\section*{Question}

\textbf{Four-component SCF gradient for Bi$_2$: which overlap goes into the Pulay term?}

I am deriving the Dirac--Hartree--Fock gradient for Bi$_2$ with restricted kinetic balance, once with and once without the $(SS|SS)$ integrals. The energy is a saddle point, so do the negative-energy solutions bring response terms? And since the small-component functions are generated from the large ones, can I keep the nonrelativistic Pulay term, with the derivative of the ordinary overlap matrix? If not, how far off would the force be?

\section*{Answer}

No response terms are needed, but the nonrelativistic Pulay term gives a \textbf{wrong} force, because the small-component block of the metric has to be differentiated too. I will follow your suggestion to its wrong result first and then repair it.

\subsection*{Conventions}

Take atomic units with $c$ = 137.036, clamped point nuclei and the Dirac--Coulomb Hamiltonian, with one-electron energies measured from the rest energy. The large-component functions $\chi_\mu$ are linearly independent Gaussians times spin functions; they have fixed exponents and move with their nuclei. Restricted kinetic balance takes $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu/(2c)$ as the small-component functions. Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, the one-electron matrix and the metric are
\begin{equation}
h=\begin{pmatrix}V&T\\T&\Pi/(4c^2)-T\end{pmatrix},\qquad
\mathcal S=\begin{pmatrix}S&0\\0&T/(2c^2)\end{pmatrix}.
\label{eq:blocks}
\end{equation}
Here $S$, $T$, $V$ and $\Pi$ are the matrices of $1$, $p^2/2$, the nuclear potential $V$ and $\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p$ between the $\chi_\mu$. Superscripts $L$ and $S$ label large and small blocks.

The $N$ occupied positive-energy spinors have coefficient columns $C_i$, and $D=\sum_iC_iC_i^\dagger$. The energy and the SCF equations are
\begin{equation}
E=\operatorname{tr}(Dh)+\tfrac12\operatorname{tr}(DG[D])+V_{nn},\qquad
FC_i=\varepsilon_i\mathcal SC_i,\qquad C_i^\dagger\mathcal SC_j=\delta_{ij},
\label{eq:scf}
\end{equation}
with nuclear repulsion $V_{nn}$, Fock matrix $F=h+G[D]$ and
\begin{equation}
G[D]_{\mu\nu}=\sum_{\rho\tau}\bigl[(\mu\nu|\tau\rho)-(\mu\rho|\tau\nu)\bigr]D_{\rho\tau}.
\end{equation}
``Without $(SS|SS)$'' means that integrals with four small-component indices are set to zero in $E$, in $F$ and in their derivatives alike. With either choice $\operatorname{tr}(AG[B])=\operatorname{tr}(BG[A])$, so a change of density changes the energy to first order by $\operatorname{tr}(F\,\delta D)$.

Let $x$ be a nuclear coordinate on which the SCF solution depends differentiably. A superscript $x$ denotes the derivative, including the motion of the basis functions; $G^x[D]$ contains differentiated integrals and the undifferentiated $D$. Define
\begin{equation}
\Gamma^x=\operatorname{tr}(Dh^x)+\tfrac12\operatorname{tr}(DG^x[D])+V_{nn}^x,\qquad
W=\sum_i\varepsilon_iC_iC_i^\dagger .
\end{equation}

\subsection*{The wrong attempt}

The chain rule and the SCF equations give
\begin{equation}
E^x=\Gamma^x+\operatorname{tr}\Bigl(F\frac{dD}{dx}\Bigr)
=\Gamma^x+\sum_i\varepsilon_i\Bigl(\frac{dC_i^\dagger}{dx}\mathcal SC_i+C_i^\dagger\mathcal S\frac{dC_i}{dx}\Bigr).
\label{eq:chain}
\end{equation}
Now comes the tempting, and false, argument. The operator $\boldsymbol\sigma\cdot\mathbf p$ contains no nuclear coordinate and the small functions have no parameters of their own, so the normalisation should respond to the displacement through $S$ alone:
\begin{equation}
\frac{dC_i^\dagger}{dx}\mathcal SC_i+C_i^\dagger\mathcal S\frac{dC_i}{dx}
=-C_i^{L\dagger}S^xC_i^L\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Substitution in \eqref{eq:chain} yields
\begin{equation}
\tilde E^x=\Gamma^x-\operatorname{tr}(W^{LL}S^x)\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

The force from \eqref{eq:wrong} depends on the zero of energy. Add a constant $\lambda$ to the one-electron operator, so that $h\to h+\lambda\mathcal S$. The coefficients stay the same, each $\varepsilon_i$ rises by $\lambda$, and $E$ rises by $N\lambda$ at every geometry. The true gradient therefore does not change.

In \eqref{eq:wrong}, however, $\Gamma^x$ gains $\lambda\operatorname{tr}(D\mathcal S^x)$, while $W\to W+\lambda D$ takes away just the large-component part of that gain. What is left is
\begin{equation}
\tilde E^x(\lambda)-\tilde E^x(0)=\frac{\lambda}{2c^2}\operatorname{tr}(D^{SS}T^x).
\label{eq:shift}
\end{equation}
Restoring the rest energy, $\lambda=c^2$, thus changes the supposed gradient by $\tfrac12\operatorname{tr}(D^{SS}T^x)$, a term with no factor $1/c^2$ in front. The formula also disagrees with finite differences of the energy, as the table below shows.

Checking that the forces add up to zero will not reveal the slip. A rigid translation leaves $T$ unchanged, so the derivatives of $T$ along a given direction cancel in the sum over nuclei, whether or not they were included.

\subsection*{The faulty line}

Equation \eqref{eq:chain} is correct; the fault is in \eqref{eq:slip}. The function $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu$ travels with $\chi_\mu$. The overlap of two small functions is $T_{\mu\nu}/(2c^2)$, and it varies with the distance when they sit on different nuclei. Coefficients obeying \eqref{eq:slip} would lose their normalisation at the rate
\begin{equation}
\frac{d}{dx}\bigl(C_i^\dagger\mathcal SC_i\bigr)=\frac{1}{2c^2}C_i^{S\dagger}T^xC_i^S .
\end{equation}
Summed over $i$, this is a spurious change in the number of electrons, and \eqref{eq:shift} is that change multiplied by $\lambda$.

\subsection*{The mended derivation}

Build orthonormality into the parametrisation. Let the square matrix $\mathbf C_0$ hold all solutions at the reference geometry $x_0$: occupied, empty with positive energy, and empty with negative energy. Put
\begin{equation}
\mathbf C(x,\kappa)=\mathbf C_0\,M(x)^{-1/2}e^{\kappa},\qquad
M(x)=\mathbf C_0^\dagger\mathcal S(x)\mathbf C_0,\qquad \kappa^\dagger=-\kappa .
\end{equation}
Then $\mathbf C^\dagger\mathcal S\mathbf C=1$ for every $x$ and $\kappa$, and $M(x_0)=1$. Rotations within the occupied set or within the empty set leave $D$ unchanged. The remaining ones change the energy at $x_0$, to first order, by
\begin{equation}
\delta E=\sum_i\sum_{p\ \mathrm{empty}}\bigl(F_{ip}\kappa_{pi}+\text{c.c.}\bigr),\qquad F_{ip}=C_i^\dagger FC_p .
\end{equation}

The minimax principle asks for a minimum with respect to rotations into the empty positive-energy spinors and a maximum with respect to rotations into the negative-energy ones. Both conditions require a vanishing first derivative, so $F_{ip}=0$ for both kinds of $p$. In the chain rule $d\kappa/dx$ is therefore multiplied by zero. The sign of the curvature plays no part, and no response equations have to be solved.

The coefficients still change through $M^{-1/2}$, whose derivative at $x_0$ is $-M^x/2$. With $q$ running over all solutions and $F_{iq}=\varepsilon_i\delta_{iq}$,
\begin{equation}
\operatorname{tr}\Bigl(F\frac{dD}{dx}\Bigr)
=-\frac12\sum_{i,q}\bigl(F_{iq}M^x_{qi}+\text{c.c.}\bigr)
=-\sum_i\varepsilon_iC_i^\dagger\mathcal S^xC_i
=-\operatorname{tr}(W\mathcal S^x).
\end{equation}
The empty solutions have dropped out, which is why $W$ is a sum over the occupied spinors. Inserting both blocks of \eqref{eq:blocks} gives the gradient:
\begin{equation}
\boxed{\begin{aligned}
E^x={}&\operatorname{tr}(Dh^x)+\tfrac12\operatorname{tr}(DG^x[D])+V_{nn}^x\\
&-\operatorname{tr}(W^{LL}S^x)-\frac{1}{2c^2}\operatorname{tr}(W^{SS}T^x).
\end{aligned}}
\label{eq:right}
\end{equation}
Under the shift by $\lambda$ the last term cancels \eqref{eq:shift}, as it must. The error of the wrong attempt is
\begin{equation}
\Delta=\tilde E^x-E^x=\frac{1}{2c^2}\operatorname{tr}(W^{SS}T^x).
\label{eq:error}
\end{equation}
One-centre elements of $T$ do not change when their nucleus moves, so $\Delta$ comes from the two-centre elements. The derivation holds with and without $(SS|SS)$. Dropping those integrals alters $G$, and through it the values of $D$ and $W$, but it leaves the metric and the last term of \eqref{eq:right} in place.

\subsection*{The size of the error in two models of Bi$_2$}

Put two electrons in the field of two charges $Z$ at points $A$ and $B$, a distance $R$ apart. Each centre carries one normalised $s$ Gaussian proportional to $e^{-\zeta r^2}$, and $g$ is the sum of the two. Occupy the Kramers pair
\begin{equation}
\varphi_\xi=\begin{pmatrix}a\,g\,\xi\\ b\,\boldsymbol\sigma\cdot\mathbf p\,g\,\xi/(2c)\end{pmatrix},\qquad
a^2m+\frac{b^2t}{2c^2}=1,
\end{equation}
where $\xi$ is spin up or spin down and $a$, $b$ are real. With $s=e^{-\zeta R^2/2}$,
\begin{equation}
m=\langle g|g\rangle=2(1+s),\qquad
t=\langle g|\tfrac12p^2|g\rangle=\zeta\bigl[3+s(3-\zeta R^2)\bigr].
\end{equation}
Inversion symmetry decouples the odd combination of the Gaussians. Because $(\boldsymbol\sigma\cdot\nabla g)^2=|\nabla g|^2$, the two spins do not mix and the overlap density of the two spinors vanishes. Hence $E=2h_0+J+Z^2/R$ and $\varepsilon=h_0+J$, with
\begin{equation}
\begin{aligned}
h_0&=a^2\!\int\! V\rho_L\,d^3r+2ab\,t+b^2\Bigl(\frac{1}{4c^2}\int\! V\rho_S\,d^3r-t\Bigr),\\
J&=a^4(\rho_L|\rho_L)+\frac{a^2b^2}{2c^2}(\rho_L|\rho_S)+\eta\,\frac{b^4}{16c^4}(\rho_S|\rho_S).
\end{aligned}
\end{equation}
Here $\rho_L=g^2$, $\rho_S=|\nabla g|^2$, and $(\cdot|\cdot)$ is the Coulomb integral of two densities. The switch $\eta$ is 1 with $(SS|SS)$ and 0 without.

Let $n_P$ be the unit Gaussian charge of exponent $2\zeta$ centred at $P$, and let $O$ be the midpoint of the bond. The Gaussian product rule gives
\begin{equation}
\rho_L=n_A+n_B+2s\,n_O,\qquad
\rho_S=\bigl(\tfrac14\nabla^2+3\zeta\bigr)\rho_L-2s\zeta^2R^2\,n_O .
\end{equation}
At distance $d$, one such charge has the potential $f_{2\zeta}(d)$ and two of them have the Coulomb energy $f_\zeta(d)$. All the integrals then follow from
\begin{equation}
\begin{gathered}
f_\gamma=\frac{\operatorname{erf}(\sqrt\gamma\,d)}{d},\qquad
\nabla^2f_\gamma=-4\pi\Bigl(\frac\gamma\pi\Bigr)^{3/2}e^{-\gamma d^2},\\
\nabla^4f_\gamma=(4\gamma^2d^2-6\gamma)\,\nabla^2f_\gamma .
\end{gathered}
\end{equation}

After normalisation one variable remains, $y=b/a$. Changing it rotates each occupied spinor into its negative-energy partner, and the SCF solution is the maximum of $E(y)$. With primes for $\partial/\partial R$ at fixed $a$ and $b$, equation \eqref{eq:right} becomes
\begin{equation}
\frac{dE}{dR}=2h_0'+J'-2\varepsilon\Bigl(a^2m'+\frac{b^2t'}{2c^2}\Bigr)-\frac{Z^2}{R^2}.
\end{equation}
Since $t'=-\zeta^2Rs(5-\zeta R^2)$, omitting its term produces the error
\begin{equation}
\Delta=\frac{\varepsilon b^2t'}{c^2}=-\frac{\varepsilon b^2}{c^2}\,\zeta^2R\,s\,(5-\zeta R^2).
\label{eq:model}
\end{equation}
For $\varepsilon<0$ and $\zeta R^2<5$ this is positive: the slip adds a spurious attraction between the nuclei. Both of the following parameter sets meet these conditions.

\begin{itemize}
\item The \emph{valence model} represents one bonding pair between two screened bismuth cores. It has the assumed values $Z$ = 1, $R$ = 5 bohr and $\zeta$ = 0.1 bohr$^{-2}$.
\item The \emph{bare model} has two electrons and two unscreened bismuth nuclei, $Z$ = 83. It has the assumed values $R$ = 0.025 bohr and $\zeta$ = 3000 bohr$^{-2}$, so that the two tight functions overlap.
\end{itemize}

The table gives the electronic slope $d(E-V_{nn})/dR$ and its error in hartree/bohr. The central finite difference uses displacements of $\pm$0.00001 times $R$, with $y$ solved afresh at each geometry.

\begin{center}
\begin{tabular}{llcccc}
\hline
Model & $(SS|SS)$ & Finite difference & Mended \eqref{eq:right} & Wrong \eqref{eq:wrong} & $\Delta$ from \eqref{eq:model}\\
\hline
valence & with & 0.07649206 & 0.07649206 & 0.07649228 & 2.20 × 10⁻⁷\\
valence & without & 0.07649206 & 0.07649206 & 0.07649228 & 2.20 × 10⁻⁷\\
bare & with & 267916.4 & 267916.4 & 300249.0 & 32332.6\\
bare & without & 267923.5 & 267923.5 & 300252.7 & 32329.2\\
\hline
\end{tabular}
\end{center}

The mended gradient reproduces the finite difference in all four rows, although the energy is a maximum in $y$.

In the valence model the wrong slope is too large by a fraction 2.9 × 10⁻⁶ of the true electronic slope. That smallness depends on the zero of energy. With the rest energy included in $h$, equation \eqref{eq:shift} turns the error into $\Delta+b^2t'$, which is −0.0139 hartree/bohr. This has the opposite sign and amounts to 18\% of the electronic slope. In the bare model the error is already 12.1\% with the rest energy subtracted.

The wrong slope is compared with the mended one in the figure, which shows their difference $(\varepsilon+\lambda)b^2t'/c^2$ as a percentage of the true electronic slope, for both models at the parameters above and with $(SS|SS)$. As the zero of energy moves from $\lambda=0$ (rest energy subtracted) to $\lambda=c^2$ (rest energy included), the error falls linearly, to −18\% in the valence model and −20\% in the bare model. It vanishes only at $\lambda=-\varepsilon$, which lies at 0.37$\,c^2$ in the bare model and almost at the origin in the valence model.

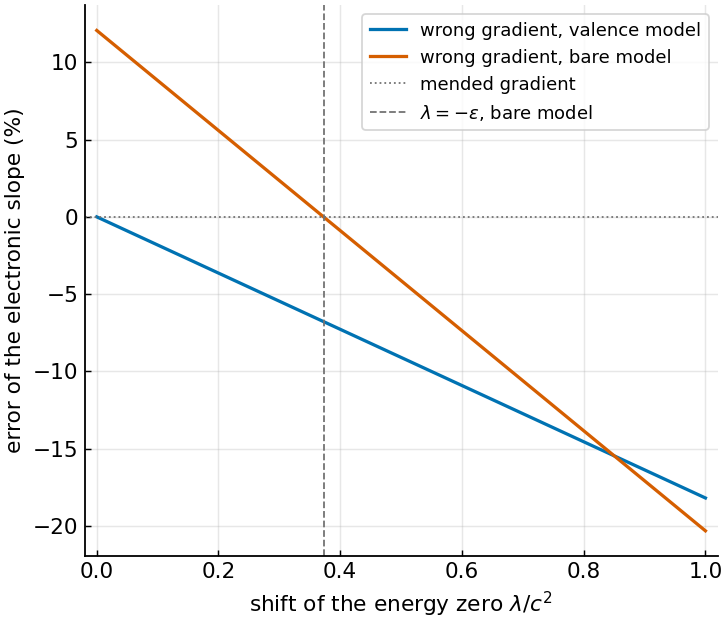

Dropping $(SS|SS)$ changes $\Delta$ by less than one part in $10^9$ in the valence model, and by 0.011\% in the bare model. In the bare model it moves the true slope by 7.1 hartree/bohr, against the 3.23 × 10⁴ hartree/bohr caused by the slip. In neither model, therefore, does restoring those integrals repair the force.

These numbers belong to the two-electron models. For neutral Bi$_2$ with all its electrons, the error is \eqref{eq:error} evaluated with that molecule's own $W^{SS}$. Removing it takes no new integrals, because $T^x$ is already part of $h^x$: contract it with $W^{SS}/(2c^2)$ and subtract the result from \eqref{eq:wrong}.